# Mismatch error bound of cascaded attenuator bits

## Statement

The attenuation of a two-port, in decibels, is $A=-20\log_{10}|S_{21}|$. It is taken between a source and a load that both equal the real reference impedance $Z_0$. Two stages $a$ and $b$ are connected in this order, output of $a$ to input of $b$. Let

$$z=S_{22}^aS_{11}^b,\qquad |z|<1 .$$

**Result 1 (two stages).** The cascade has

$$S_{21}=\frac{S_{21}^aS_{21}^b}{1-z},\qquad A=A_a+A_b+\Delta,\qquad \Delta=20\log_{10}|1-z|,$$

and the mismatch error $\Delta$ satisfies

$$20\log_{10}(1-|z|)\le\Delta\le20\log_{10}(1+|z|).$$

A positive $\Delta$ means more attenuation than the sum of the separate values. Both limits are reached if the phase of $z$ is free.

**Result 2 (switching one bit).** Let stage $b$ switch from state 0 to state 1 while $a$ stays fixed, and let $|z|\le x<1$ in both states. The change of the total attenuation differs from the change $A_b^{(1)}-A_b^{(0)}$ of the separate bit by an error $\delta$ with

$$|\delta|\le20\log_{10}\frac{1+x}{1-x}.$$

**Result 3 (chain of $N$ bits).** Let each stage $k$ be passive and reciprocal, with $|S_{11}|\le\rho$, $|S_{22}|\le\rho$ and $0<\rho<1$. Let $A_k$ be its separate attenuation and $\alpha_k=|S_{21}|^2=10^{-A_k/10}$. Define $u_k$ and $g_k$ by

$$\begin{pmatrix}u_1\\e_1\end{pmatrix}=\begin{pmatrix}1\\\rho\end{pmatrix},\qquad
\begin{pmatrix}u_{k+1}\\e_{k+1}\end{pmatrix}=\begin{pmatrix}1&\rho\\\rho&\alpha_{k+1}+\rho^2\end{pmatrix}\begin{pmatrix}u_k\\e_k\end{pmatrix},$$

$$g_1=\rho,\qquad g_{k+1}=\min\left\{1,\ \rho+\frac{\alpha_{k+1}g_k}{1-\rho g_k}\right\}.$$

Then the error $\Delta_N=A-\sum_kA_k$ of the chain obeys

$$\max\left\{\sum_{k=1}^{N-1}20\log_{10}(1-\rho g_k),\ -\sum_{k=1}^{N}A_k\right\}\le\Delta_N\le20\log_{10}u_N .$$

For $N=2$ the upper limit and the first entry of the maximum are the limits of Result 1 with $|z|=\rho^2$.

## Premises and conventions

1. Each stage is a linear, time-invariant two-port, described at one frequency with time dependence $e^{j\omega t}$. Its $S_{21}$ is not zero.
2. At each port the voltage is $V$ and the current into the port is $I$, both as rms phasors. The incoming and outgoing waves are
$$a=\frac{V+Z_0I}{2\sqrt{Z_0}},\qquad b=\frac{V-Z_0I}{2\sqrt{Z_0}},$$
with the same real $Z_0>0$ at all ports. The scattering matrix gives $b_i=\sum_jS_{ij}a_j$.
3. Neighbouring stages interact through their connected ports alone. Coupling through the substrate, the supply or the control lines is excluded.
4. The return loss of a port is $R=-20\log_{10}|S_{ii}|$, measured with the other port terminated in $Z_0$.

Subtracting the squared magnitudes of the waves gives

$$|a|^2-|b|^2=\frac{4Z_0\,\mathrm{Re}(VI^*)}{4Z_0}=\mathrm{Re}(VI^*),$$

which is the average power entering the port. A stage is passive if the sum of this power over its two ports is nonnegative for all incoming waves.

At a connection the two ports share one voltage, and the current leaving one port enters the other. Replacing $I$ by $-I$ exchanges $a$ and $b$. The wave leaving one port is therefore the wave entering the other.

## Proof of Result 1

**Transmission.** Let a wave $a_0$ enter the input of stage $a$. The matched load at the output of $b$ returns no wave. At the interface let $w$ travel from $a$ to $b$, and let $v$ travel from $b$ to $a$. The two scattering matrices give

$$w=S_{21}^aa_0+S_{22}^av,\qquad v=S_{11}^bw .$$

Insertion of the second equation in the first gives $(1-z)w=S_{21}^aa_0$. Since $|z|<1$, the factor $1-z$ is not zero, and

$$w=\frac{S_{21}^aa_0}{1-z}.$$

The wave delivered to the load is $S_{21}^bw$. Division by $a_0$ gives the stated $S_{21}$.

**Attenuation.** The magnitude of a quotient is the quotient of the magnitudes. Hence

$$-20\log_{10}|S_{21}|=-20\log_{10}|S_{21}^a|-20\log_{10}|S_{21}^b|+20\log_{10}|1-z| ,$$

which is $A=A_a+A_b+\Delta$.

**Limits.** The triangle inequality and its reverse form give

$$1-|z|\le|1-z|\le1+|z| .$$

All three members are positive, and the logarithm is increasing, so the limits for $\Delta$ follow.

**The limits are reached.** Insert a lossless line of characteristic impedance $Z_0$ and electrical length $\theta$ between the stages. It has $S_{11}=S_{22}=0$ and $S_{12}=S_{21}=e^{-j\theta}$. A wave that leaves $b$ towards $a$ gains the factor $e^{-j\theta}$, is reflected with $S_{22}^a$, and gains $e^{-j\theta}$ again. The line leaves the separate attenuations unchanged and replaces $z$ by $ze^{-2j\theta}$. Then

$$|1-ze^{-2j\theta}|^2=1+|z|^2-2|z|\cos(\arg z-2\theta).$$

The cosine equals $1$ at the lower limit and $-1$ at the upper limit. For $z\ne0$, neighbouring lengths that give opposite limits differ by $\Delta\theta=\pi/2$, a quarter of the wavelength on the line. With effective permittivity $\varepsilon_\mathrm{eff}$ and frequency $f$ this is

$$d=\frac{c}{4f\sqrt{\varepsilon_\mathrm{eff}}}.$$

**Required return loss.** For $0<|z|<1$ the product $(1-|z|)(1+|z|)=1-|z|^2$ is below 1. Therefore $-20\log_{10}(1-|z|)>20\log_{10}(1+|z|)$, and the lower limit has the larger magnitude. Let both facing ports have return loss $R$, so that $|z|=10^{-R/10}$. The condition $|\Delta|\le\Delta_\mathrm{max}$ holds for all phases if and only if $1-10^{-R/10}\ge10^{-\Delta_\mathrm{max}/20}$. Solving for $R$ gives

$$R\ge-10\log_{10}\left(1-10^{-\Delta_\mathrm{max}/20}\right).$$

## Proof of Result 2

Write $z_0$ and $z_1$ for the values of $z$ in the two states. Result 1 holds in each state with the same $A_a$. Subtraction removes $A_a$ and leaves

$$\delta=20\log_{10}|1-z_1|-20\log_{10}|1-z_0| .$$

Each of the two terms lies between $20\log_{10}(1-x)$ and $20\log_{10}(1+x)$. Their difference has at most the width of this interval as its magnitude, which is the stated bound. The choice $z_0=x$, $z_1=-x$ reaches the positive limit, and the exchanged choice reaches the negative one.

The separate attenuation of the bit can thus be correct in both states while the step in the circuit is not. The cause is the change of its input reflection, in magnitude or in phase.

## Proof of Result 3

**Output reflection of a cascade.** Now let a wave $a_0$ enter the output port of $b$, with the input of $a$ matched. The interface waves satisfy

$$w=S_{22}^av,\qquad v=S_{11}^bw+S_{12}^ba_0 ,$$

so $v=S_{12}^ba_0/(1-z)$. The wave leaving the output of $b$ is $S_{22}^ba_0+S_{21}^bw$. Hence

$$S_{22}=S_{22}^b+\frac{S_{12}^bS_{21}^bS_{22}^a}{1-S_{22}^aS_{11}^b}. $$

**Product form.** For stage $k$ write $s_k=S_{11}$, $q_k=S_{22}$ and $p_k=S_{12}S_{21}$. Reciprocity means $S_{12}=S_{21}$, so $|p_k|=\alpha_k$. Let $\Gamma_k$ be the output reflection of the first $k$ stages joined together, with $\Gamma_1=q_1$. Treat these stages as $a$ and stage $k+1$ as $b$. The formula above becomes

$$\Gamma_{k+1}=q_{k+1}+\frac{p_{k+1}\Gamma_k}{1-s_{k+1}\Gamma_k}.$$

The transmission formula of Result 1, applied repeatedly, gives

$$\Delta_N=20\log_{10}|D_N|,\qquad D_N=\prod_{k=1}^{N-1}(1-s_{k+1}\Gamma_k),\qquad D_1=1 .$$

**No denominator vanishes.** Suppose the first $k$ stages form a passive two-port. Sending a unit wave into its output then gives $|\Gamma_k|\le1$, since the outgoing power cannot exceed the incoming power. Therefore $|s_{k+1}\Gamma_k|\le\rho<1$, and the connection to stage $k+1$ has a unique solution. Add the power entering the two connected parts. At the interface the power entering one part is the power leaving the other, so these terms cancel. The remaining sum, taken at the outer ports, is nonnegative, and the first $k+1$ stages form a passive two-port. The first stage is passive by premise, which starts the induction.

**Lower limit.** The inequality $|\Gamma_1|\le g_1$ holds by premise. If $|\Gamma_k|\le g_k$, then $|1-s_{k+1}\Gamma_k|\ge1-\rho g_k>0$, and

$$|\Gamma_{k+1}|\le\rho+\frac{\alpha_{k+1}g_k}{1-\rho g_k}.$$

Passivity also gives $|\Gamma_{k+1}|\le1$. The smaller of the two bounds is $g_{k+1}$, so $|\Gamma_k|\le g_k$ for all $k$ by induction. Each factor of $D_N$ has magnitude at least $1-\rho g_k$, which gives the first entry of the maximum. The whole chain is passive, so $|S_{21}|\le1$ and $A\ge0$. This gives $\Delta_N\ge-\sum_kA_k$, the second entry.

**Upper limit.** Set $E_k=D_k\Gamma_k$. The product form gives $D_{k+1}=D_k-s_{k+1}E_k$. Multiplying the recursion for $\Gamma_{k+1}$ by $D_{k+1}$ gives

$$E_{k+1}=q_{k+1}(D_k-s_{k+1}E_k)+p_{k+1}E_k
=q_{k+1}D_k+(p_{k+1}-s_{k+1}q_{k+1})E_k .$$

The triangle inequality now yields

$$|D_{k+1}|\le|D_k|+\rho|E_k|,\qquad |E_{k+1}|\le\rho|D_k|+(\alpha_{k+1}+\rho^2)|E_k| .$$

All coefficients are nonnegative, and initially $|D_1|=u_1$ and $|E_1|\le e_1$. Induction gives $|D_k|\le u_k$ and $|E_k|\le e_k$, and the logarithm of $|D_N|\le u_N$ is the upper limit. This completes the proof.

**When the upper limit is reached.** Let $t_k=\sqrt{\alpha_k}$ and take stages with

$$S_k=\begin{pmatrix}-\rho&t_k\\t_k&\rho\end{pmatrix}.$$

The matrix is real and symmetric, with trace zero and determinant $-(\rho^2+t_k^2)$. Its eigenvalues are $\pm\sqrt{\rho^2+t_k^2}$, so the stage is passive if $\rho^2+\alpha_k\le1$. Insertion in the recursions for $D_k$ and $E_k$ gives $D_{k+1}=D_k+\rho E_k$ and $E_{k+1}=\rho D_k+(\alpha_{k+1}+\rho^2)E_k$, starting from $D_1=1$ and $E_1=\rho$. These are the recursions for $u_k$ and $e_k$. The upper limit is then reached by passive, reciprocal stages.

## Why neighbouring pairs do not suffice

For three stages the recursions give $D_2=1-q_1s_2$ and $E_2=q_2+(p_2-s_2q_2)q_1$. Hence

$$D_3=D_2-s_3E_2=(1-q_1s_2)(1-q_2s_3)-q_1p_2s_3 .$$

The first product contains the two neighbouring interfaces. The last term is a wave that is reflected between stages 1 and 3 and crosses stage 2 twice. Its magnitude is $|q_1s_3|\,10^{-A_2/10}$, so a larger attenuation of the middle stage reduces this term. Adding the limits of Result 1 for the separate interfaces omits it. The recursions of Result 3 include it, together with the corresponding terms of longer chains.

The attenuations of the first and last stages do not enter $D_N$. The order of the bits can therefore affect the limits, although it does not affect $\sum_kA_k$.

## Numerical illustration: a 6-bit step attenuator

Consider a model of a 6-bit CMOS step attenuator at 28 GHz. Each bit has a return loss of 12 dB at both ports and in both states. From input to output, the nominal steps are $2^{k-1}$ times 0.5 dB, with $k=1,\dots,6$. Each bit has an assumed through loss of 1 dB, to which its nominal step is added in the attenuating state. The bits are passive and reciprocal.

**One interface.** The reflection magnitude is

$$\rho=10^{-R/20}=0.251,\qquad |z|=\rho^2=0.0631.$$

Result 1 places the error between −0.566 dB and +0.531 dB. Each limit exceeds the smallest step of 0.5 dB in magnitude.

An assumed effective permittivity of 4 for a line between the bits gives a quarter wavelength of 1.34 mm. In this model, a change of the line length by that amount can move the error from one limit to the other.

By Result 2, switching one of two bits can produce a step error of up to 1.10 dB in magnitude. This is larger than the smallest step, so the bound does not secure even the sign of that step. If both facing ports have the same return loss, it must be at least 15.5 dB to keep the error of one interface within half the smallest step for all phases.

The two limits of the mismatch error approach zero as the return loss grows, and the lower limit is always the farther one from zero. They are plotted for one interface against the common return loss $R$ of the facing ports, with horizontal lines at plus and minus half the smallest step, 0.25 dB. The upper limit enters this band first, and the lower limit follows at the required return loss of 15.5 dB.

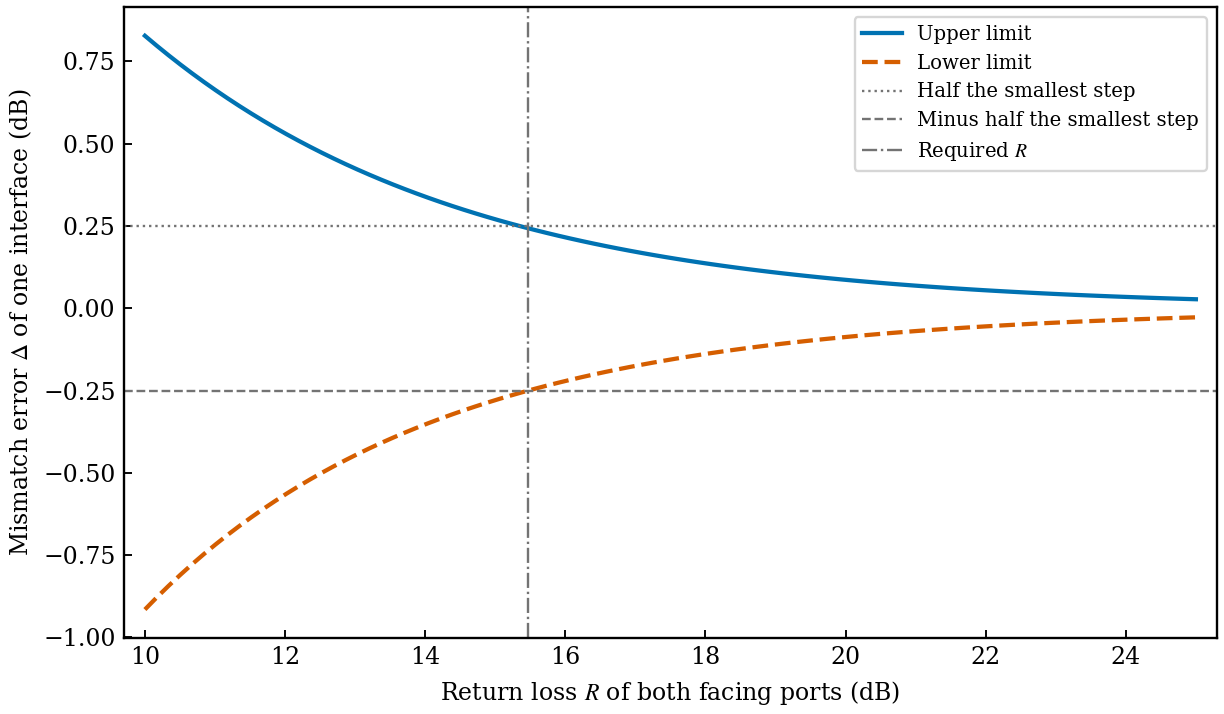

**Six bits.** In the reference state all bits are in their through state, and $\alpha_k=10^{-A_k/10}$ has the common value 0.794. In the full state all bits attenuate. Result 3 gives the following limits, in dB.

| Quantity | Reference state | Full state |
|---|---:|---:|
| Sum of separate attenuations | 6 | 37.5 |
| Lower limit from reflections | −7.95 | −4.36 |
| Lower limit from passivity | −6 | −37.5 |
| Lower limit used | −6 | −4.36 |
| Upper limit | 5.29 | 3.66 |

Passivity sets the lower limit in the reference state, and the reflection recursion sets it in the full state.

The nominal relative attenuation is the difference of the two sums, 31.5 dB. Its error is $\Delta_6^\mathrm{full}-\Delta_6^\mathrm{ref}$. Subtracting opposite limits places this error between −9.65 dB and +9.66 dB. For the assumed through loss, these are guaranteed limits over all reflection phases allowed by the premises.